Responsivity of a kinetic-inductance detector

A change δn in the quasiparticle density of a thin superconducting film changes the resonance frequency f and the internal quality factor Q of a resonator made from it by

δf/f = −α S₂ δn/(4N₀Δ₀),   δ(1/Q) = α S₁ δn/(2N₀Δ₀),   (1)

S₁ = (2/π) r sinh(x) K₀(x),   S₂ = 1 + r exp(−x) I₀(x),   (2)

with r = √(2Δ₀/(πkT)), x = ħω/(2kT) and ω = 2πf. Here α is the kinetic fraction of the inductance, Δ₀ the gap without quasiparticles, k Boltzmann's constant and T the temperature. N₀ is the normal-state density of states at the Fermi level, per unit energy and volume, for one spin direction. Problems 1 to 6 derive (1) and (2) from the following premises.

The film is a homogeneous weak-coupling BCS superconductor with an isotropic gap Δ. The mean free path is much shorter than the coherence length and the penetration depth, so current and field are related locally by a conductivity σ. The microwave drive is weak enough for linear response and leaves the quasiparticle distribution unchanged. Fields vary as exp(iωt), σ = σ₁ − iσ₂, and σₙ = 1/ρₙ is the normal-state conductivity.

A quasiparticle state of energy E is occupied with probability

F(E) = F₀ exp[−(E − Δ)/kT],   F₀ ≪ 1,   (3)

the same for both spins and for electron-like and hole-like states. This is the dilute limit of a Fermi function with an effective chemical potential μ, where F₀ = exp[(μ − Δ)/kT] and equilibrium means μ = 0. It expresses the premise that quasiparticles cool to the lattice temperature much faster than they disappear: T fixes the shape of the distribution and F₀ fixes their number.

The ratios a = Δ/kT and y = ħω/Δ satisfy a ≫ 1 and y ≪ 1, while x = ay/2 is unrestricted. All results are of first order in the density n. The modified Bessel functions enter through

Kₘ(z) = ∫₀^∞ exp(−z cosh u) cosh(mu) du,
I₀(z) = (1/π) ∫₀^π exp(−z cos θ) dθ.   (4)

For large z, Kₘ(z) → √(π/(2z)) exp(−z) and I₀(z) → exp(z)/√(2πz).

Beside N₀: what is being counted

Problem 1. Express the edge occupation F₀ through the reduced density ν = n/(2N₀Δ₀).

Solution. A state of normal-state energy ξ, measured from the Fermi level, has E = √(ξ² + Δ²). There are two spins and two signs of ξ, so n = 4N₀ ∫₀^∞ F dξ. The substitution ξ = Δ sinh u gives E = Δ cosh u and dξ = Δ cosh u du, and (4) yields

n = 4N₀Δ F₀ exp(a) K₁(a).   (5)

In a term already proportional to n, Δ may be replaced by Δ₀, because Problem 2 shows that their difference is itself of first order. Thus ν = 2F₀ exp(a) K₁(a). For large a the product exp(a) K₁(a) tends to √(π/(2a)) = 1/r, and

F₀ = rν/2,   or   n = 2N₀ √(2πkTΔ₀) F₀.   (6)

This is the origin of the factor r in (2): a given number of quasiparticles, confined to within about kT of the gap edge, fills the states there more densely as T falls. The premise F₀ ≪ 1 therefore requires rν ≪ 1, a stronger condition than ν ≪ 1.

Beside Δ₀: the gap moves too

Problem 2. Find the change of the gap to first order in n.

Solution. With a dimensionless coupling g and a cutoff ξc ≫ Δ, the BCS gap equation is

1/g = ∫ (1 − 2F) dξ/E,   taken over 0 < ξ < ξc.

The part without F equals arsinh(ξc/Δ), which tends to ln(2ξc/Δ). For the empty film, 1/g = ln(2ξc/Δ₀). Subtracting removes both g and ξc, and the exponential in F lets the remaining integral run to infinity. Since dξ/E = du,

ln(Δ₀/Δ) = 2F₀ exp(a) K₀(a) = ν K₀(a)/K₁(a).   (7)

The ratio of Bessel functions tends to 1 for large a, so

Δ = Δ₀(1 − ν) = Δ₀ − n/(2N₀).   (8)

The temperature has dropped out. Each quasiparticle enters the gap equation with the weight 1/E, and for a ≫ 1 that weight is 1/Δ wherever it sits in the thermal distribution.

Beside "ħω ≪ Δ": what may be expanded

Problem 3. For a local superconductor with ħω < 2Δ and an occupation that depends on energy alone, the Mattis–Bardeen formulas read, with E′ = E + ħω,

σ₁/σₙ = (2/ħω) ∫ [F(E) − F(E′)] (EE′ + Δ²) dE / √[(E² − Δ²)(E′² − Δ²)],
σ₂/σₙ = (1/ħω) ∫ [1 − 2F(E′)] (EE′ + Δ²) dE / √[(Δ² − E²)(E′² − Δ²)].   (9)

The first integral runs over E > Δ and the second over Δ − ħω < E < Δ. Split their common kernel into a singular factor and a smooth one.

Solution. Measure the midpoint of E and E′ from the gap edge by writing E = Δ(1 + s − y/2) and E′ = Δ(1 + s + y/2). Then

EE′ + Δ² = Δ² [(1 + s)² + 1 − y²/4],
(E² − Δ²)(E′² − Δ²) = Δ⁴ (s² − y²/4) [(2 + s)² − y²/4].

Each integrand becomes its occupation factor times Δ G(s) ds/√|s² − y²/4|, where

G(s) = [(1 + s)² + 1 − y²/4] / √[(2 + s)² − y²/4]
     = 1 + s/2 + s²/4 − 3y²/32 + …   (10)

The range is s > y/2 for σ₁ and −y/2 < s < y/2 for σ₂. In the first range the exponential in F confines s − y/2 to values of order 1/a. Hence s is small in both integrals, and G → 1 under the premises a ≫ 1 and y ≪ 1.

The singular factor has to be kept whole. Setting y = 0 in it and in the lower limit would turn the integral for σ₁ into one of ds/s, which diverges at s = 0. The ratio of ħω to kT survives through this factor, and the result therefore contains functions of x.

Beside S₁: why sinh times K₀

Problem 4. Evaluate σ₁ in units of σ₀ = πΔ₀σₙ/(ħω).

Solution. Put s = (y/2) cosh u, so that ds/√(s² − y²/4) = du and as = x cosh u. By (3),

F(E) = F₀ exp(x) exp(−x cosh u),
F(E′) = F₀ exp(−x) exp(−x cosh u).

Their difference is 2F₀ sinh(x) exp(−x cosh u), and (9) becomes

σ₁/σₙ = (4/y) F₀ sinh(x) ∫₀^∞ exp(−x cosh u) G((y/2) cosh u) du.   (11)

With G = 1 the integral is K₀(x). Dividing by σ₀/σₙ = π/y and inserting F₀ = rν/2 gives

σ₁/σ₀ = (4/π) F₀ sinh(x) K₀(x) = S₁ν.   (12)

The factor sinh(x) comes from the difference between absorption, which starts at E, and stimulated emission, which starts at E′. The factor K₀(x) is the thermal weight integrated over the two gap-edge singularities. Since σ₁ is already proportional to n, the gap shift (8) affects it in second order and drops out of (12).

Beside S₂: where the 1 comes from

Problem 5. Evaluate σ₂ to first order in n. The terms dropped from G can be larger than ν; show why they do not swamp the signal.

Solution. Put s = (y/2) cos θ. The singular factor and ds combine into dθ on 0 < θ < π, and F(E′) = F₀ exp(−x − x cos θ). Then

σ₂/σₙ = (1/y) ∫₀^π [1 − 2F₀ exp(−x − x cos θ)] G((y/2) cos θ) dθ.   (13)

With G = 1, (4) gives σ₂ = (πΔσₙ/ħω) [1 − 2F₀ exp(−x) I₀(x)]. The prefactor is of order zero in n, so here the actual gap (8) must be used. Together with (6),

σ₂/σ₀ = (1 − ν) [1 − rν exp(−x) I₀(x)] = 1 − S₂ν   (14)

to first order. The 1 in S₂ is the shrinking of the gap, and a calculation at fixed Δ would lose it. The second term comes from the occupied states within ħω above the gap edge.

For the dropped terms, average (10) over θ. The mean of s is zero and the mean of s² is y²/8, so the part of (13) without F₀ is (π/y)(1 − y²/16 + …). The term y²/16 is present at n = 0 as well and belongs to the baseline. It depends on n through y = ħω/Δ, and differentiation shows that this part of σ₂ changes by the fraction (1 + y²/8 + …) δΔ/Δ. The dropped term thus multiplies the gap signal by a factor that tends to 1, and it adds no signal of its own.

Beside α: why one formula has a 4 and the other a 2

Problem 6. A strip of length ℓ, width w and thickness d forms a series resonant circuit with a fixed geometric inductance Lg and a capacitance C. Take the current density as uniform over the cross-section, with d ≪ λ and w ≪ λ²/d, where λ = 1/√(μ₀ωσ₀) is the penetration depth and μ₀ the vacuum permeability. Derive (1).

Solution. The impedance of the strip is

Z = ℓ/(wdσ) = (ℓ/(wd)) (σ₁ + iσ₂)/(σ₁² + σ₂²) = R + iωLₖ.   (15)

By (12), σ₁² is of second order in n. To first order, therefore, Lₖ = ℓ/(wdωσ₂) and R = ωLₖσ₁/σ₂. At n = 0 the kinetic inductance is

Lₖ₀ = ℓħρₙ/(πwdΔ₀),   α = Lₖ₀/(Lₖ₀ + Lg).   (16)

Equations (12) and (14) then give Lₖ = Lₖ₀(1 + S₂ν) and R = ωLₖ₀S₁ν. Since Lₖ₀ does not depend on frequency, and the terms in ν are already of first order, S₁ and S₂ can be evaluated at the unshifted frequency.

With L = Lₖ + Lg, the resonance lies at f = 1/(2π√(LC)), and the strip contributes R/(ωL) to 1/Q. Other losses are taken to be independent of n, so they add a constant to 1/Q. A change δν at fixed T gives

δf/f = −δL/(2L) = −αS₂ δν/2,
δ(1/Q) = δR/(ωL) = αS₁ δν.

Inserting δν = δn/(2N₀Δ₀) yields (1). The extra factor 1/2 in the frequency shift is the exponent of the square root in f. Added quasiparticles lower the frequency and raise the loss.

If n varies slowly along the strip, the impedances of its segments add. Each is linear in n, so (1) holds with the mean density, that is, the number of quasiparticles divided by the volume V = ℓwd.

Beside x: the two ends of the range

Problem 7. Find S₁ and S₂ for x ≪ 1 and for x ≫ 1, and compare the two signals.

Solution. For small x, sinh(x) → x, I₀(x) → 1 and K₀(x) → ln(2/x) − γ, with γ Euler's constant. Hence

S₁ → (2/π) r x [ln(2/x) − γ],   S₂ → 1 + r.

The logarithm is the divergence found in Problem 3, now cut off by the photon energy.

For large x, sinh(x) K₀(x) → √(π/(8x)) and exp(−x) I₀(x) → 1/√(2πx). Both S₁ and S₂ − 1 tend to r/√(2πx), in which T cancels:

S₁ → (1/π) √(2Δ₀/ħω),   S₂ → 1 + (1/π) √(2Δ₀/ħω).

The growth of r on cooling therefore produces no divergence of the first-order coefficients.

The coefficients S₁ and S₂ of (2) are plotted with the factor r against T, for f = 5 GHz and an assumed gap Δ₀ = 0.3 meV, so that x = 1 at T = 0.12 K. On cooling, r keeps growing as 1/√T, while S₁ rises only to its limit of 1.71. S₂ passes through a shallow maximum near x = 1 and then settles toward 2.71.

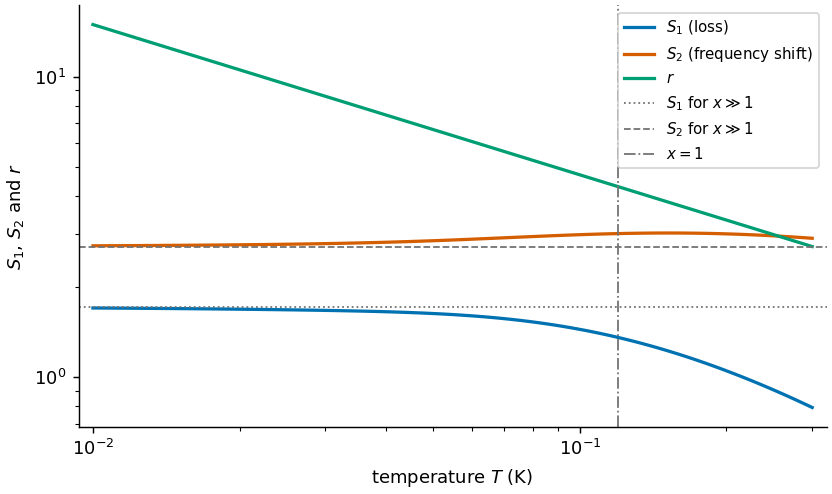

For any x, dividing the two formulas (1) gives

−2(δf/f)/δ(1/Q) = S₂/S₁.   (17)

This ratio contains neither α nor N₀ nor δn. For x ≫ 1 it tends to 1 + π√(ħω/(2Δ₀)).

Beside δn: what is held fixed

Problem 8. Equation (1) changes n at fixed T, that is, through μ. Find the coefficients that apply when n is changed by warming the film in equilibrium.

Solution. With μ = 0, (6) gives the equilibrium density

n = 2N₀ √(2πkTΔ₀) exp(−Δ₀/kT),   (18)

so d ln n/d ln T = a + 1/2. Measured from the empty film, each signal is proportional to nS, where S stands for S₁ or S₂. Warming changes both factors, and S in (1) is replaced by

d(nS)/dn = S + (T dS/dT)/(a + 1/2).

Use r ∝ 1/√T, x ∝ 1/T, K₀′ = −K₁ and I₀′ = I₁ to obtain

T dS₁/dT = −S₁ [1/2 + x coth(x) − x K₁(x)/K₀(x)],
T dS₂/dT = −(S₂ − 1) [1/2 − x + x I₁(x)/I₀(x)].

The brackets depend on x alone. At fixed x the relative difference between warming and pair breaking therefore falls as 1/a, and to leading order in kT/Δ₀ both produce the same signals for the same δn.

Beside the numbers: a granular aluminium resonator

Problem 9. Model a granular aluminium strip as a homogeneous film that obeys the premises above, with the grains entering through a large ρₙ. The assumed parameters are Δ₀ = 0.3 meV, N₀ = 2 × 10¹⁰ eV⁻¹ µm⁻³, ρₙ = 10⁻⁵ Ω m and Lg = 0.1 nH, and all results belong to this model. The strip has ℓ = 100 µm, w = 2 µm and d = 20 nm. It resonates at f = 5 GHz and is held at T = 0.15 K. Find the response to δn = 100 µm⁻³, and the error made by expanding in 1/a and y.

Solution. Equation (16) gives Lₖ₀ = 17.5 nH and α = 0.9943. The stated frequency requires C = 0.0577 pF. The penetration depth is λ = 2.36 µm and λ²/d = 278 µm, so d/λ and wd/λ² are both below one hundredth.

The energy ratios are a = 23.2, y = 0.0689 and x = 0.800. With x of order one, the full expressions (2) are needed:

r = 3.84,   S₁ = 1.23,   S₂ = 3.01.

The density scale is 2N₀Δ₀ = 1.20 × 10⁷ µm⁻³, and the equilibrium density (18) is 5.20 × 10⁻⁴ µm⁻³. The added quasiparticles give δν = 8.33 × 10⁻⁶ and F₀ = 1.60 × 10⁻⁵, which meets the premise of diluteness. From (1),

δf/f = −1.25 × 10⁻⁵,   δf = −62.5 kHz,   δ(1/Q) = 1.02 × 10⁻⁵.

The ratio (17) is 2.45. The strip has V = 4.0 µm³ and holds 400 added quasiparticles, so the mean shift per quasiparticle is −156 Hz.

To find the error of the expansion, start from the empty film and keep the Bessel functions of a in (5) and (7). Integrate (11) and (13) numerically with the full G, and insert σ into (15). This gives δf = −61.1 kHz and δ(1/Q) = 1.03 × 10⁻⁵. Against these values, (1) overstates the size of the frequency shift by 2.2 % and understates the added loss by 1.1 %.

Beside "α near 1": what is left to gain

Problem 10. For the same model, compare a tenfold increase of ρₙ with a halving of w. Keep Δ₀, N₀, Lg and T fixed and retune C to keep f. Then find the frequency response of the original strip to an absorbed power P. Assume that a fraction ε = 0.5 of P goes into quasiparticles of energy Δ₀ each, and that their excess decays with an assumed constant lifetime τ = 0.1 ms.

Solution. The resistivity enters (1) through α = 1/(1 + Lg/Lₖ₀) and nowhere else. A tenfold increase multiplies both signals by 1.005. Because α < 1, no increase of ρₙ can gain more than the factor 1/α = 1.006.

The shift per quasiparticle is −αS₂f/(4N₀Δ₀V), proportional to α/V. Halving w doubles Lₖ₀ and halves V, which multiplies this shift by 2.006. With α near 1 the response per quasiparticle has saturated in the resistivity, while it still grows in inverse proportion to the volume.

The excess density obeys d(δn)/dt = εP/(Δ₀V) − δn/τ. In the steady state δn = ετP/(Δ₀V), and (1) gives

df/dP = −αS₂fετ/(4N₀Δ₀²V),
d(1/Q)/dP = αS₁ετ/(2N₀Δ₀²V).

For the model resonator, df/dP = −1.62 × 10²⁰ Hz/W and d(1/Q)/dP = 2.65 × 10¹⁰ W⁻¹. The density of Problem 9, and with it the shift of −62.5 kHz, is sustained by an absorbed power of 3.85 × 10⁻¹⁶ W.